# Shadow-band weights in a density wave: margin comments on limits and scaling

**Beside the first line: what is being diagonalised.** A static density wave $V(x)=2D\cos(2k_Fx+\varphi)$ couples the Bloch state at $k$ to its partner at $k+Q$, where $Q=\pm2k_F$ is taken with the sign that brings the partner nearest in energy. The phase $\varphi$ can be absorbed into the partner state, so $D>0$. With two states kept,

$$H=\begin{pmatrix} e_k & D\\ D& e_{k+Q}\end{pmatrix},\qquad m=\frac{e_k+e_{k+Q}}2,\qquad d=\frac{e_k-e_{k+Q}}2,\qquad \rho=\sqrt{d^2+D^2}.$$

Energies are counted from the Fermi energy $E_F=0$ of the undistorted metal, which is held fixed. The photoemission intensity is taken as $|M_k|^2A(k,\omega)f(\omega)$, with the same $|M_k|^2$ for both branches. The branch weights are then the squared overlaps of the eigenstates with the plain state at $k$.

**Beside the weights: a derivation without eigenvectors.** The traceless part satisfies $(H-m)^2=\rho^2$, so the levels are $E_\pm=m\pm\rho$ and the projectors on them are $P_\pm=\tfrac12[1\pm(H-m)/\rho]$. The upper left element of $P_\pm$ is the weight at $k$:

$$Z_\pm=\frac12\left(1\pm\frac d\rho\right),\qquad Z_++Z_-=1 .$$

For $d>0$ the upper branch carries the larger weight and is the main band; for $d<0$ it is the lower branch. The shadow is the branch with the smaller weight,

$$Z_s=\frac12\left(1-\frac{|d|}\rho\right)=\frac{D^2}{2\rho(\rho+|d|)} .$$

**Beside the parameters: dimensional analysis.** Two energies, $d$ and $D$, enter a pure number, so $Z_s$ depends on $x=|d|/D$ alone. The mean energy $m$ multiplies the unit matrix and cannot alter an eigenvector. It enters when the levels are compared with $E_F$, through $m/D$. A linewidth $\Gamma$ adds the group $\Gamma/D$, temperature adds $k_BT/D$, and a distant third state at energy $W$ adds $D/W$. Each group is treated below.

**Beside the setting: the numbers used.** A chain metal with $2k_F$ order is represented by a model chain with one band,

$$e_k=-2t\cos ka+2t\cos\theta,\qquad \theta=k_Fa .$$

All its parameters are assumed: $t$ = 0.4 eV, repeat length $a$ = 0.75 nm, $\theta$ = 1 rad and $D$ = 60 meV. The results belong to this model. Put $k=k_F+q$, with the partner at $-k_F+q$. The addition theorems give

$$d=2t\sin\theta\,\sin qa,\qquad m=2t\cos\theta\,(1-\cos qa).$$

For small $qa$, $d=\hbar v q\,[1-(qa)^2/6]$ to the first correction, with $\hbar v=2ta\sin\theta$ = 0.505 eV nm.

## The ratio of detuning to potential

**Beside "the bands mix": the small-detuning side.** For $|d|\ll D$,

$$Z_\pm=\frac12\pm\frac{d}{2D}\mp\frac{d^3}{4D^3}+\dots,\qquad \rho=D+\frac{d^2}{2D}+\dots$$

At the crossing both branches have weight one half, and the names "main" and "shadow" lose their meaning there. The same expansion describes large $D$ at fixed $d$: the shadow weight saturates at one half and misses it by $|d|/(2D)$.

**Beside "the shadow fades": the large-detuning side.** For $|d|\gg D$,

$$Z_s=\frac{D^2}{(2d)^2}\left(1-\frac{3D^2}{4d^2}+\dots\right).$$

The denominator is the full separation $2d=e_k-e_{k+Q}$, as first-order perturbation theory requires for an admixed amplitude $D/(2d)$. Writing $D^2/d^2$ would overstate the leading weight fourfold. The levels also repel: for $d>0$ the main band lies at $e_k+D^2/(2d)$ and the shadow at $e_{k+Q}-D^2/(2d)$ to leading order. The shadow is therefore a displaced copy of the bare band up to a shift that falls as $1/d$, while its weight falls as $1/d^2$.

**Between the two: the crossover.** The limiting forms $\tfrac12$ and $D^2/(4d^2)$ meet at $|d|=D/\sqrt2$. The full weight there is $\tfrac12(1-1/\sqrt3)$ = 0.211. In the model chain this point lies at $q$ = 0.0841 nm⁻¹.

The full shadow weight runs below both limiting forms and bends gradually from one to the other around their meeting point. It is plotted against $|d|/D$ on logarithmic axes for the two-state problem, in which no other parameter enters.

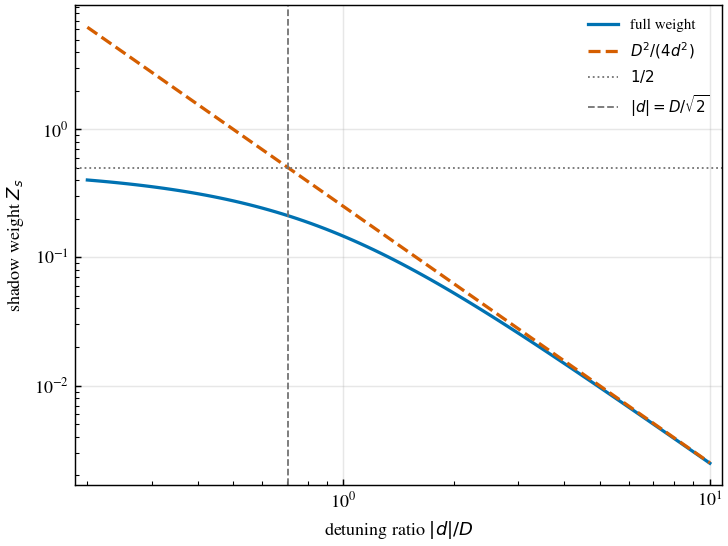

For $q>0$ the lower branch is the shadow:

| $q$ (nm⁻¹) | $d$ (meV) | $E_-$ (meV) | $Z_s$, full | $D^2/(2d)^2$ |
|---|---|---|---|---|
| 0.05 | 25.2 | −64.8 | 0.306 | 1.41 |
| 0.1 | 50.4 | −77.2 | 0.178 | 0.354 |
| 0.2 | 101 | −112 | 0.0706 | 0.0889 |
| 0.5 | 247 | −224 | 0.0142 | 0.0148 |

In the first row the asymptotic form exceeds one, which no weight can do. In the last row it is too large by 4.4 percent.

**Beside a detection threshold: the inverse formula.** If a shadow can be followed down to a weight $z$, solving $|d|/\rho=1-2z$ gives

$$|d|_z=D\,\frac{1-2z}{2\sqrt{z(1-z)}}\;\to\;\frac{D}{2\sqrt z}\quad(z\ll1).$$

The visible range in energy is proportional to $D$, although the weight at a fixed far point is proportional to $D^2$. For a given threshold $z$ = 0.01 the model shadow extends to $|d|$ = 295 meV, or $q$ = 0.606 nm⁻¹.

## From energy to momentum

**Beside the momentum axis: one length.** With linear dispersion, $d=\hbar vq$, the weights depend on $q\ell$, where $\ell=\hbar v/D$ = 8.41 nm. Doubling $D$ halves $\ell$ and stretches the weight profile twofold along $q$. Integrated outside the old Fermi point, the lower-branch weight is

$$\int_0^\infty Z_-\,dq=\frac1{2\ell}=\frac{D}{2\hbar v},$$

which is 0.0594 nm⁻¹ for the model. The integral is linear in $D$ because the region of strong mixing itself widens with $D$. Cutting the integral at $|d|=X$ gives $\tfrac1{2\ell}\,[1+X/D-\sqrt{1+X^2/D^2}]$. Half of the total is thus collected by $X=3D/4$, and for $X\gg D$ the missing fraction is $D/(2X)$.

**Beside "the band bends back": curvature.** The cosine band has a mean energy $m$ that rises as $q^2$, and this makes the two branches unequal. Near $q=0$,

$$E_\pm=\pm D\pm\frac{(\hbar v)^2q^2}{2D}\left(1\pm\frac{D}{D_c}\right),\qquad D_c=\frac{2t\sin^2\theta}{\cos\theta}.$$

For $D\ll D_c$ the branches are mirror images. The first departure is linear in $D/D_c$: with $\cos\theta>0$ the lower branch is flatter and the upper one steeper. The model has $D_c$ = 1.05 eV and $D/D_c$ = 0.057.

## The ratio of nesting error to potential

**Beside "a gap opens at the Fermi level": where it opens.** The smallest splitting, $2D$, occurs at $d=0$, where $e_k=e_{k+Q}=m$. The gap is centred on $m$. It is centred on $E_F$ when both partner states lie on the Fermi surface, and that is the nesting condition. The condition for $E_F$ to lie inside the gap is weaker, as a transverse dispersion shows. Let $k_y$ be the transverse wavevector and $b$ the transverse spacing, take linear dispersion along the chain, and let the ordering vector have transverse component $\pi/b$:

$$e=\hbar vq-2t_b\cos k_yb-2t'\cos2k_yb .$$

The partner has $-\hbar vq$ and $k_y-\pi/b$ in place of $\hbar vq$ and $k_y$, so

$$d=\hbar vq-2t_b\cos k_yb,\qquad m=-2t'\cos2k_yb .$$

The first harmonic moves the crossing in momentum and leaves the gap centred. The second harmonic moves the gap in energy. Along a cut of fixed $k_y$ the gap covers $m-D$ to $m+D$.

**The small side, $|m|<D$.** $E_F$ lies in the gap, and the top of the occupied branch is at $-(D-m)$. An occupied edge therefore measures $D-m$, and a variation of this edge with $k_y$ can come from $m$ while $D$ is constant. Over all $k_y$, the highest lower-branch energy is $2|t'|-D$ and the lowest upper-branch energy is $D-2|t'|$. The indirect gap is $2(D-2|t'|)$ and closes at $D=2|t'|$. With an assumed $t'$ = 10 meV it is 80.0 meV, against a direct splitting of 120 meV.

**The large side, $|m|>D$.** A branch crosses $E_F$ where $\rho=|m|$, at $d=\pm\sqrt{m^2-D^2}$. These two points bound a pocket along the cut. Their weights are

$$Z=\frac12\left(1\pm\sqrt{1-\frac{D^2}{m^2}}\right).$$

Just above threshold, with $|m|=D(1+s)$ and $s\ll1$, the half-width in $d$ opens as $D\sqrt{2s}\,(1+s/4)$, and the two sides are nearly equal in weight. For $|m|\gg D$ the weaker side has $\frac{D^2}{4m^2}\left(1+\frac{D^2}{4m^2}\right)$, and the stronger side is the old Fermi surface. Take a second, poorly nested model with an assumed $t'$ = 50 meV. At $\cos2k_yb=-1$ it has $m$ = 100 meV, a pocket half-width of 0.158 nm⁻¹, and weights 0.900 and 0.100 at its two ends.

## The ratio of linewidth to potential

**Beside the delta functions: splitting at the crossing.** Give both bare states the same constant half-width at half-maximum $\Gamma$. Each branch becomes a Lorentzian of that half-width with weight $Z_\pm$. At $d=0$, leaving out the Fermi factor, the curvature of $A$ at the midpoint has the sign of $3D^2-\Gamma^2$. Two maxima exist for $D>\Gamma/\sqrt3$, at

$$\omega-m=\pm\sqrt{2D\sqrt{D^2+\Gamma^2}-D^2-\Gamma^2}=\pm D\left(1-\frac{\Gamma^4}{8D^4}+\dots\right).$$

The terms of second order cancel, so the peak separation approaches $2D$ with a quartic correction. For $D<\Gamma/\sqrt3$ the two branches form a single maximum, although the levels remain split by $2D$. With an assumed $\Gamma$ = 30 meV the threshold is $D$ = 17.3 meV, and the model's maxima are 119.2 meV apart.

**Beside the faint shadow: its rival is the tail of the main band.** At the shadow energy, the ratio of the shadow's peak height to the main band's tail is

$$\frac{D^2}{(\rho+|d|)^2}\,\frac{4\rho^2+\Gamma^2}{\Gamma^2}=\frac{D^2}{\Gamma^2}\left(1+\frac{2D^2+\Gamma^2}{4d^2}+\dots\right).$$

Both heights fall as $1/d^2$, so their ratio tends to a constant. Since $2\rho>\rho+|d|$, the ratio stays above $D^2/\Gamma^2$. For $D>\Gamma$, moving away from the crossing therefore weakens the shadow in absolute terms but does not bury it in the Lorentzian tail. The crossover is at $D=\Gamma$, where the far shadow and the tail are equally high. The model ratio tends to 4.00.

## The ratio of temperature to potential

**Beside the momentum distribution: two ways to smear a Fermi step.** Take perfect nesting, $m=0$, and a fixed $D$. Adding the occupied parts of both branches gives

$$n(k)=Z_+f(\rho)+Z_-f(-\rho)=\frac12-\frac{d}{2\rho}\tanh\frac{\rho}{2k_BT}.$$

For $D\to0$ this is the Fermi function of $d$. For $T\to0$ it is $Z_-$. The magnitude of the slope at the crossing tells the regimes apart:

$$\left|\frac{dn}{dd}\right|_{d=0}=\frac{1}{2D}\tanh\frac{D}{2k_BT}\to
\begin{cases}\dfrac1{4k_BT}\left(1-\dfrac{D^2}{12k_B^2T^2}\right), & D\ll k_BT\\ \dfrac1{2D}\left(1-2e^{-D/k_BT}\right), & D\gg k_BT.\end{cases}$$

The leading forms meet at $D=2k_BT$. At 100 K this is 17.2 meV, below the model's $D$, so the density wave sets the slope. A smooth step in $n(k)$ is by itself no measure of temperature in this regime.

## The ratio of potential to the next state's distance

**Beside "keep two states": the price.** The wave also couples $k_F$ to $3k_F$ and $-k_F$ to $-3k_F$. Both outer states lie at

$$W=2t(\cos\theta-\cos3\theta)=8t\sin^2\theta\cos\theta ,$$

which is 1.22 eV in the model. Take $0<\theta<\pi/2$, so that $W>0$, and keep these four states. Even and odd combinations separate the problem into two blocks, and for $D\ll W$ the inner levels are

$$E_\pm=\pm D-\frac{D^2}{W}\mp\frac{D^3}{W^2}+\dots$$

The gap centre moves down by $D^2/W$ = 2.94 meV. The gap itself becomes $2D(1-D^2/W^2)$, a relative loss of 0.0024. The position of the gap is thus more sensitive to the omitted states than its size.

**Beside the far shadow: a second one.** Away from $k_F$ the state $k$ has two partners, at distances

$$e_k-e_{k\mp2k_F}=\pm4t\sin\theta\,\sin(ka\mp\theta).$$

When both distances are large against $D$, and neither partner is nearly degenerate with the other or with a further coupled state, the shadow weights are to leading order $D^2$ divided by the squares of these distances. The weight of the $k+2k_F$ shadow relative to the $k-2k_F$ shadow is $\sin^2(ka-\theta)/\sin^2(ka+\theta)$. Within this approximation it is below one for $0<ka<\pi/2$ and reaches one at $ka=\pi/2$. On the outer side the two shadows become equally strong at $q=(\pi/2-\theta)/a$ = 0.761 nm⁻¹, beyond the last row of the table.

## The crossovers side by side

| Question | Ratio | Crossover | Model value of the ratio |
|---|---|---|---|
| Mixed bands or a faint shadow? | $\lvert d\rvert/D$ | $1/\sqrt2$ | 0.421 to 4.11 in the table |
| Indirect gap or pockets? | $2\lvert t'\rvert/D$ | 1 | 0.333; poorly nested: 1.67 |
| Two maxima at the crossing? | $\Gamma/D$ | $\sqrt3$ | 0.500 |
| Far shadow above the tail? | $\Gamma/D$ | 1 | 0.500 |
| Step smeared by order or by heat? | $2k_BT/D$ | 1 | 0.287 |

The potential $D$ sets the scale in every row. A change of $D$ at fixed band structure, linewidth and temperature therefore moves all five ratios together.